# The turn of the $T_0$ curve in a gold–silicon type fcc solution

Dear Clara,

A melt held at fixed temperature and pressure can freeze spontaneously into an fcc solution of its own composition only if this lowers its Gibbs energy. The limiting temperature at each composition is $T_0$. You asked how much silicon the melt may contain before no such temperature is left. The answer follows from the slope of the $T_0$ curve, and I have set it out as a problem with its solution.

The system is a model binary in which A stands for gold and B for silicon. All its thermodynamic parameters are assumed, so the results belong to the model and not to the material.

## Problem

Let $x$ be the mole fraction of B. All quantities are molar, the pressure is constant, and $\Delta$ means liquid minus fcc solid **at the same $x$ and $T$**. Each phase $i$ (L for liquid, S for solid) is a regular solution:

$$G_i=(1-x)G_A^i+xG_B^i+RT\,[(1-x)\ln(1-x)+x\ln x]+\Omega_i\,x(1-x).$$

The constants $\Omega_L$ and $\Omega_S$ enter through their difference $w=\Omega_L-\Omega_S$. The heat capacity difference $c=\Delta C_p$ is positive and independent of $x$ and $T$. The assumed parameters are these:

| Quantity | Symbol | Assumed value |
|---|---|---|
| melting temperature of fcc A | $T_A$ | 1300 K |
| melting enthalpy of fcc A at $T_A$ | $h_A$ | 13 kJ/mol |
| enthalpy, liquid B minus fcc B, at $T_A$ | $h_B$ | 2 kJ/mol |
| entropy, liquid B minus fcc B, at $T_A$ | $s_B$ | 8 J/(mol K) |
| difference of interaction parameters | $w$ | −20 kJ/mol |
| heat capacity difference | $c$ | 12 J/(mol K) |

The model is used from 300 K to $T_A$, and the liquid is taken to be in internal equilibrium throughout this range.

1. Derive $dT_0/dx$ and show what happens at a congruent point.
2. Compare the slopes of $T_0$, liquidus and solidus at pure A.
3. Find the upper $T_0$ and its slope at $x=$ 0.10.
4. Find the line $\Delta S=0$ and the point at which $T_0$ turns vertical.
5. Decide at which temperatures melts with $x=$ 0.14 and $x=$ 0.17 can freeze into fcc without partition.

## Solution

### 1. The slope

The molar Gibbs energy of a phase is $G=(1-x)\mu_A+x\mu_B$. By the Gibbs–Duhem relation at constant $T$ and $p$, its derivative is

$$\left(\frac{\partial G}{\partial x}\right)_T=\mu_B-\mu_A .$$

The $T_0$ curve is defined by $\Delta G(x,T_0(x))=0$. Differentiating this along the curve gives

$$\left(\frac{\partial\Delta G}{\partial x}\right)_T+\left(\frac{\partial\Delta G}{\partial T}\right)_x\frac{dT_0}{dx}=0 .$$

Since $(\partial\Delta G/\partial T)_x=-\Delta S$, it follows for $\Delta S\neq0$ that

$$\boxed{\;\frac{dT_0}{dx}=\frac{D}{\Delta S},\qquad D=(\mu_B-\mu_A)_L-(\mu_B-\mu_A)_S\;}$$

The chemical potentials in $D$ belong to two phases of equal composition. These phases are in general not in equilibrium with each other.

At a congruent point inside the composition range they are. There $\mu_A$ and $\mu_B$ each agree between the phases at one common $x$. Hence $\Delta G=0$ and $D=0$, so $T_0$ passes through the point, and it is horizontal there if $\Delta S\ne0$.

For the liquidus and solidus, write $\tilde\mu=\mu_B-\mu_A$, which has the same value in two coexisting phases. The Gibbs–Duhem relation for each phase reads $d\mu_A+x_i\,d\tilde\mu=-S_i\,dT$. Subtracting the two relations gives

$$(x_L-x_S)\,d\tilde\mu=-(S_L-S_S)\,dT .$$

Now insert $d\tilde\mu=(\partial^2G_i/\partial x^2)\,dx_i+(\partial\tilde\mu_i/\partial T)\,dT$ for the boundary of phase $i$:

$$\left[S_L-S_S+(x_L-x_S)\frac{\partial\tilde\mu_i}{\partial T}\right]\frac{dT}{dx_i}=-(x_L-x_S)\frac{\partial^2G_i}{\partial x^2}. \tag{1}$$

In (1), $S_L$ is taken at $x_L$ and $S_S$ at $x_S$. At an interior congruent point $x_L=x_S$ and the derivatives of $G_i$ are finite. Both boundaries are therefore horizontal too, and $T_0$ touches them.

### 2. The start at pure A

At pure A the three curves meet at $T_A$, but $\partial^2G_i/\partial x^2$ diverges as $RT/x$. The right side of (1) then stays finite, and the tangency is lost.

Let $k=x_S/x_L$ in the limit of small $x$. Equality of $\mu_B$ in the two phases at $T_A$ gives

$$RT_A\ln k=h_B-T_As_B+w .$$

The right side is −28.4 kJ/mol, so $k=$ 0.0723. It is also the value of $D$ at $x=0$, $T=T_A$, because A alone contributes nothing to $\Delta G$ at its melting point. With $s_A=h_A/T_A=$ 10 J/(mol K), the slope formula and (1) yield

$$\frac{dT_0}{dx}=\frac{RT_A}{s_A}\ln k,\qquad \frac{dT}{dx_L}=-\frac{RT_A}{s_A}(1-k),\qquad \frac{dT}{dx_S}=-\frac{RT_A}{s_A}\,\frac{1-k}{k}.$$

The term with $\partial\tilde\mu_i/\partial T$ in (1) drops out here, since it grows as $\ln x$ while its factor $x_L-x_S$ vanishes as $x$.

| Curve at pure A | Slope in K per atomic percent B |
|---|---|
| liquidus | −10.0 |
| $T_0$ | −28.4 |
| solidus | −139 |

The order follows from $-\ln k=\int_k^1dy/y$. For $k<1$ the integrand lies between $1$ and $1/k$, so $-\ln k$ lies between $1-k$ and $(1-k)/k$. The $T_0$ curve thus starts between liquidus and solidus.

### 3. The plunge at finite composition

The ideal mixing terms are the same in both phases at equal $x$ and cancel in $\Delta G$. Define

$$h(x)=(1-x)h_A+xh_B+x(1-x)w,\qquad s(x)=(1-x)s_A+xs_B .$$

These are $\Delta H$ and $\Delta S$ at $T_A$. Integrating the constant $c$ from $T_A$ to $T$ gives

$$\Delta H=h(x)+c\,(T-T_A),\qquad \Delta S=s(x)+c\ln\frac{T}{T_A},\qquad \Delta G=\Delta H-T\Delta S .$$

The numerator of the slope formula becomes

$$D=h_B-h_A+w(1-2x)-T(s_B-s_A).$$

At $x=$ 0.10 we have $h=$ 10.1 kJ/mol and $s=$ 9.80 J/(mol K). The upper root of $\Delta G=0$ is

$T_0=$ 976.7 K.

There $D=$ −25.0 kJ/mol and $\Delta S=$ 6.37 J/(mol K). Their quotient has the unit (J/mol)/(J/(mol K)) = K, counted per unit of mole fraction. Divided by one hundred, it is

$dT_0/dx=$ −39.3 K per atomic percent B.

The curve is steeper here than at pure A. The magnitude of $D$ is smaller than at the start, so the steepening comes from the fall of $\Delta S$ in the denominator.

The whole curve can be written down explicitly, because $\Delta G=0$ is quadratic in $x$. Let $\Delta G_A(T)=h_A-Ts_A+c(T-T_A)-cT\ln(T/T_A)$ be the value for pure A, and let $b(T)=h_A-h_B-w+T(s_B-s_A)$. Then

$$-w\,x^2-b\,x+\Delta G_A=0,\qquad x_0(T)=\frac{b-\sqrt{b^2+4w\,\Delta G_A}}{-2w}. \tag{2}$$

Part 4 shows that $\Delta G$ is negative at $x=1$ for every $T$ in the range. For $T<T_A$ it is positive at $x=0$: the function $\Delta G_A(T)$ is concave, vanishes at $T_A$, and equals 3.28 kJ/mol at 300 K. As $-w>0$, the parabola in $x$ opens upwards, so exactly one root lies between $0$ and $1$. It is the smaller root, given in (2).

| $T$ in K | $x_0$ | $\Delta S$ in J/(mol K) | $dT_0/dx$ in K per atomic percent |
|---|---|---|---|
| 1100 | 0.0657 | 7.86 | −33.3 |
| 900 | 0.118 | 5.35 | −45.7 |
| 700 | 0.150 | 2.27 | −104 |
| 500 | 0.153 | −1.77 | 135 |
| 400 | 0.141 | −4.43 | 55.5 |

Between the third and the fourth row both $\Delta S$ and the slope change sign. The curve turns back in between.

### 4. The isentropic line and the turning point

Setting $\Delta S=0$ gives the isentropic line

$$T_s(x)=T_A\exp\!\left[-\frac{s(x)}{c}\right].$$

It runs from 565 K at $x=0$ to 667 K at $x=1$ and stays inside the temperature range of the model.

At fixed $x$, the second derivative $\partial^2\Delta G/\partial T^2=-c/T$ is negative. Hence $\Delta G$ has a single maximum in $T$, and it lies on the isentropic line. Because $T\Delta S$ vanishes there, the maximum equals $\Delta H$:

$$f(x)=\Delta G\big(x,T_s(x)\big)=h(x)-c\,\big[T_A-T_s(x)\big]. \tag{3}$$

This $f(x)$ is the largest driving force for partitionless freezing that composition $x$ can offer at any temperature. The $T_0$ curve meets the isentropic line where $f(x^*)=0$. At that point

$$\Delta G=\Delta S=\Delta H=0 .$$

The root is unique. The function $f$ is convex, since $h''=-2w>0$ and $T_s''=T_s\,(s_B-s_A)^2/c^2>0$. Its end values are $f(0)=$ 4.18 kJ/mol and $f(1)=$ −5.59 kJ/mol. A convex function that starts positive and ends negative crosses zero once. The negative $f(1)$ also supplies the sign of $\Delta G$ at $x=1$ used in part 3.

Solving (3) for its zero gives

$x^*=$ 0.1564 and $T^*=T_s(x^*)=$ 579.9 K.

A zero denominator makes the tangent vertical if the numerator is not zero as well. Here $D^*=$ −23.6 kJ/mol, so the tangent is vertical. In fact $D$ is negative along the whole curve. It increases with $x$, because $-2w>0$, and with $T$, because $s_B<s_A$. Even the pair $x=x^*$, $T=T_A$, which takes the largest value of each, gives −22.1 kJ/mol. The slope therefore has the opposite sign to $\Delta S$, and this $T_0$ curve has no interior congruent point.

The shape of the turn follows from the inverted slope $dx_0/dT=\Delta S/D$. One more derivative along the curve, taken where $\Delta S=0$ and $dx_0/dT=0$, leaves $(c/T^*)/D^*$. To second order,

$$x_0(T)\simeq x^*+\frac{c}{2T^*D^*}\,(T-T^*)^2 . \tag{4}$$

With $D^*<0$ this is a parabola open towards A. Two values of $T_0$ belong to each composition just below $x^*$, and none to a composition above it.

### 5. The two melts

**Melt with $x=$ 0.14.** This composition lies below $x^*$, and the maximum driving force from (3) is 392 J/mol. The two roots of $\Delta G=0$ are

$T_0=$ 395 K and $T_0=$ 783 K.

As $\Delta G$ is concave in $T$, it is positive between the roots and negative outside them. The melt can lower its Gibbs energy by partitionless freezing between these two temperatures and at no others in the range.

Equation (4) provides a check. It predicts a half-width of

$$\sqrt{\frac{2T^*\,|D^*|\,(x^*-x)}{c}},$$

which is 193 K. Half the distance between the two roots is 194 K, and the two agree within 1 %.

The roots differ in their heat effect. On the $T_0$ curve $\Delta H=T_0\,\Delta S$. At the upper root $\Delta S>0$, and freezing releases heat. At the lower root $\Delta S<0$: the liquid has the lower entropy, and freezing absorbs heat. If you warm this melt through the lower root, the driving force for freezing therefore changes from negative to positive.

**Melt with $x=$ 0.17.** This composition lies above $x^*$. The maximum of $\Delta G$ is reached at 581 K and equals −317 J/mol. It is negative, so the fcc solid of this composition has the higher Gibbs energy at every temperature in the range. Deeper undercooling does not help: below the isentropic line $\Delta G$ falls again on cooling.

The melt with $x=$ 0.14 meets the $T_0$ curve at two temperatures, whereas the melt with $x=$ 0.17 meets it at none. The plot shows this with $x_0(T)$ from (2), drawn against temperature for the assumed parameters of the table, and a horizontal line for each melt. The curve has its maximum at $T^*=$ 579.9 K, and the line of the second melt passes above it.

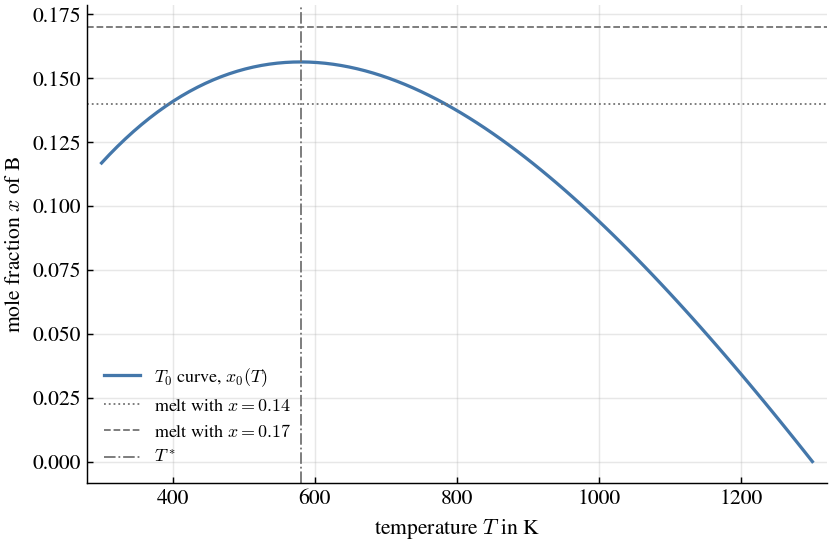

The same holds for every $x>x^*$, since $f$ is negative from $x^*$ to $x=1$. Crystallisation into fcc at unchanged composition is thus bounded by

$x^*=$ 0.1564, or 15.6 atomic percent B.

The bound concerns this one process. A melt beyond it may still lower its Gibbs energy by forming fcc of another composition. For a small amount of fcc with composition $y$ formed from a melt of composition $x$, the gain per mole of fcc is

$$(1-y)\,\mu_A^L(x)+y\,\mu_B^L(x)-G_S(y),$$

which reduces to $\Delta G(x,T)$ for $y=x$. A negative $\Delta G$ excludes $y=x$ and leaves the sign for other $y$ open. If you find fcc in a melt that obeys this model with $x>x^*$, its composition must therefore have changed during freezing.